# Widening a gallium-stained space on a 248 nm mask

## Problem

A long, isolated clear space in opaque chrome has width $w_m=$ 240 nm on the mask. After a repair, a gallium stain covers it with uniform intensity transmission $T=$ 0.85, relative to clean quartz. The scanner has wavelength $\lambda=$ 248 nm, wafer-side numerical aperture $\mathrm{NA}=$ 0.6 and reduction $M=$ 4.

1. To what mask width must I widen the space to restore its image, at leading order in the width? The strips opened at the edges carry the same stain.
2. What does the finite width change at the image centre, for coherent on-axis illumination?
3. What is the leading-order answer if the opened strips are clean and the stain adds no phase?

**Premises.** I use a thin mask, scalar imaging, best focus and an aberration-free pupil. Illumination directions lie in the plane perpendicular to the space. Lengths without the subscript $m$ are at wafer scale, so $w=w_m/M=$ 60 nm.

## Solution

### 1. Stain over the full widened opening

Intensity goes as the squared modulus of amplitude, so I write the stain's amplitude transmission as $t=\sqrt{T}\,e^{i\varphi}$, with $\varphi$ a uniform phase. The pupil passes spatial frequencies up to $\mathrm{NA}/\lambda$, so the amplitude response to a narrow line is

$$h(x)=\int_{-\mathrm{NA}/\lambda}^{\mathrm{NA}/\lambda}e^{2\pi i f x}\,df=\frac{\sin(2\pi\,\mathrm{NA}\,x/\lambda)}{\pi x}.$$

A source point whose direction has wafer-side sine $s$, with $|s|\le\mathrm{NA}$, gives the image amplitude

$$E_s(x)=t\int_{-w/2}^{w/2}e^{2\pi i s x'/\lambda}\,h(x-x')\,dx'.$$

For $w\ll\lambda/\mathrm{NA}$, I replace the integrand by its value at $x'=0$:

$$E_s(x)\simeq t\,w\,h(x).$$

The source points add in intensity. With total source weight $S_0$,

$$I(x)\simeq S_0\,T\,w^2\,h(x)^2 .$$

The phase $\varphi$ has dropped out, and at this order the width sets the height of the profile but not its shape. Equating the widened, stained space to the original clean one gives

$$T\,w'^2=w^2\quad\Rightarrow\quad w'=\frac{w}{\sqrt{T}} .$$

Both widths scale by $M$, so the same ratio holds on the mask:

$$w_m'=\frac{w_m}{\sqrt{T}}=\frac{240\ \text{nm}}{\sqrt{0.85}}=260.3\ \text{nm}.$$

The space grows by 20.3 nm in total, or 10.2 nm per edge when I widen it symmetrically.

Dividing by $T$ instead of $\sqrt{T}$ would multiply the clean-space intensity by $T(1/T)^2=1/T=$ 1.18, an overcorrection.

### 2. Finite width

For $s=0$, the centre amplitude follows by integrating $h$ over the opening:

$$E_0(0)=\frac{2t}{\pi}\,\mathrm{Si}(u),\qquad u=\frac{\pi\,\mathrm{NA}\,w}{\lambda},\qquad \mathrm{Si}(u)=\int_0^u\frac{\sin v}{v}\,dv .$$

Here

$$u=\frac{\pi\times0.6\times60\ \text{nm}}{248\ \text{nm}}=0.456.$$

Let $u'$ be the same quantity for the widened space. Restoring the centre intensity requires $\sqrt{T}\,\mathrm{Si}(u')=\mathrm{Si}(u)$. I insert $\mathrm{Si}(u)=u-u^3/18+\dots$ and use $u'=u/\sqrt{T}$ in the cubic term:

$$\frac{w'}{w}=\frac{u'}{u}\simeq\frac{1}{\sqrt{T}}\left[1+\frac{u^2}{18}\left(\frac{1}{T}-1\right)\right].$$

The bracket exceeds 1 for $T<1$, so the finite space needs more widening. Solving the Si equation numerically gives $w_m'=$ 260.9 nm, which is 0.55 nm above the leading-order width. With the leading-order width itself, the centre intensity returns to 99.6 % of its clean value, against 85.0 % before widening.

### 3. Clean strips at the edges

With $\varphi=0$, the stained part contributes $\sqrt{T}\,w$ to the amplitude and the new strips contribute $w''-w$ at full transmission. Their sum must equal $w$:

$$\sqrt{T}\,w+(w''-w)=w\quad\Rightarrow\quad w''=w\left(2-\sqrt{T}\right).$$

On the mask,

$$w_m''=240\ \text{nm}\times\left(2-\sqrt{0.85}\right)=258.7\ \text{nm}.$$

This is narrower than the leading-order answer to part 1 by

$$w_m'-w_m''=w_m\frac{(1-\sqrt{T})^2}{\sqrt{T}}=1.6\ \text{nm}.$$

**Result.** At leading order, I widen the space from 240 nm to 260.3 nm on the mask if the new strips are stained, and to 258.7 nm if they are clean and the stain adds no phase.

The plot below shows the restoring mask width against the stain's transmission, for an original width of 240 nm with $\lambda=$ 248 nm, $\mathrm{NA}=$ 0.6 and $M=$ 4 held fixed; the finite-width curve restores the centre intensity for coherent on-axis illumination, and the clean-strip curve takes $\varphi=0$. The three widths lie close together for a weak stain and separate as $T$ falls, so the condition of the opened strips matters more for a darker stain.

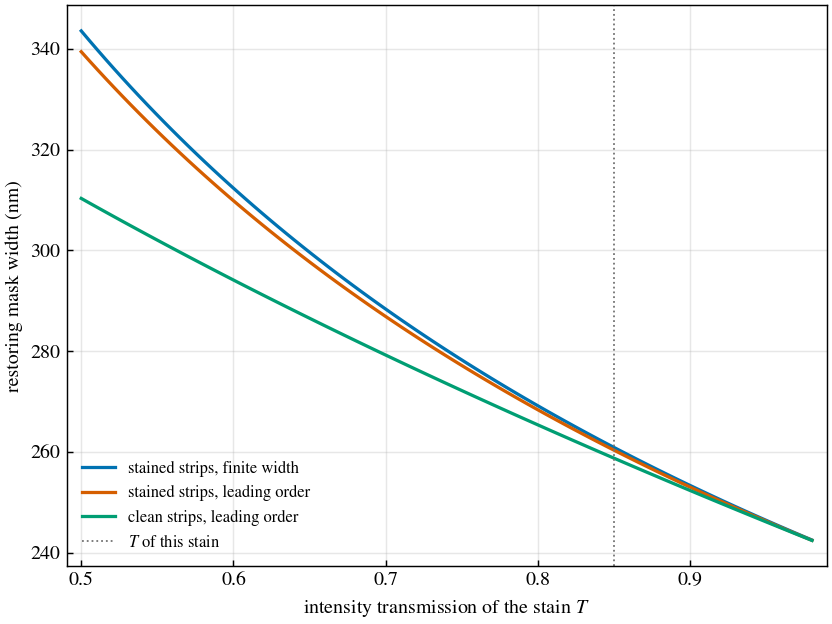

